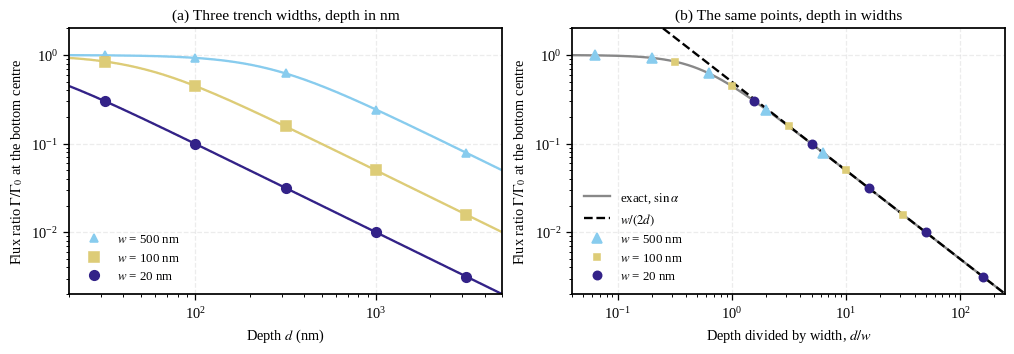

**Nilufar:** Panel (a) shows me a transmission penalty. Look at the rightmost markers: each fivefold cut in width lowers the flux about fivefold. Width sets a prefactor, and depth sets the decay.

**Mateo:** I read it as a change of depth scale. Narrowing the trench slides the whole curve to the left and leaves its height alone.

**Nilufar:** On those straight stretches, your slide and my drop produce the same line.

**Mateo:** Yes, because the slope there is −1. So use the part that bends. Compare the light blue and yellow markers at the shallowest depth.

**Nilufar:** They nearly touch. A constant prefactor would keep them as far apart as they are on the right. All right, it isn't a prefactor.

**Mateo:** Now test the slide. Start at the yellow square at 100 nm depth and move horizontally to the light blue curve. What depth do you land on?

**Nilufar:** One equal to that trench's own width, just as for the yellow square. So depth should be counted in widths.

**Mateo:** That is what panel (b) does, and all three sets fall on the grey curve. These are calculated fluxes for infinitely long trenches, with cosine-distributed arrivals, straight flights and sticking at first contact. The walls only block directions, so all that matters is the half-angle $\alpha$ of the opening seen from the bottom centre, with $\tan\alpha = w/(2d)$. The flux ratio is $\sin\alpha$.

**Nilufar:** Then the dashed line is $\tan\alpha$, and its separation from the grey curve is the difference between tangent and sine. It reaches 1 at $d/w = 0.5$, where $\alpha = 45^\circ$. The grey curve directly below should give $\sin 45^\circ$, and it does.

**Mateo:** Further right they merge, and your fivefold penalty comes back as a limit. Its size depends on the slope, though. A trench restricts the view in one direction only. A round hole restricts it in two, giving $\sin^2\alpha$ and a deep slope of −2. The same fivefold narrowing would then cost a factor of 25.

**Nilufar:** Does the collapse also support the sticking assumption?

**Mateo:** No. A constant sticking probability below one, with cosine re-emission, would change the curve, but the three widths would still share it. A probability has no length in it. To split them you need a second length.

**Nilufar:** Film thickness, for instance. Just below the mouth, each wall grows at half the rate of the open surface, so 10 nm on top narrows the opening by about 10 nm in total. That is 2% of the widest trench and half of the narrowest.

**Mateo:** So at equal $d/w$, the dark blue points would leave the common curve first, and downwards. The collapse belongs to trenches whose film is still thin compared with their width.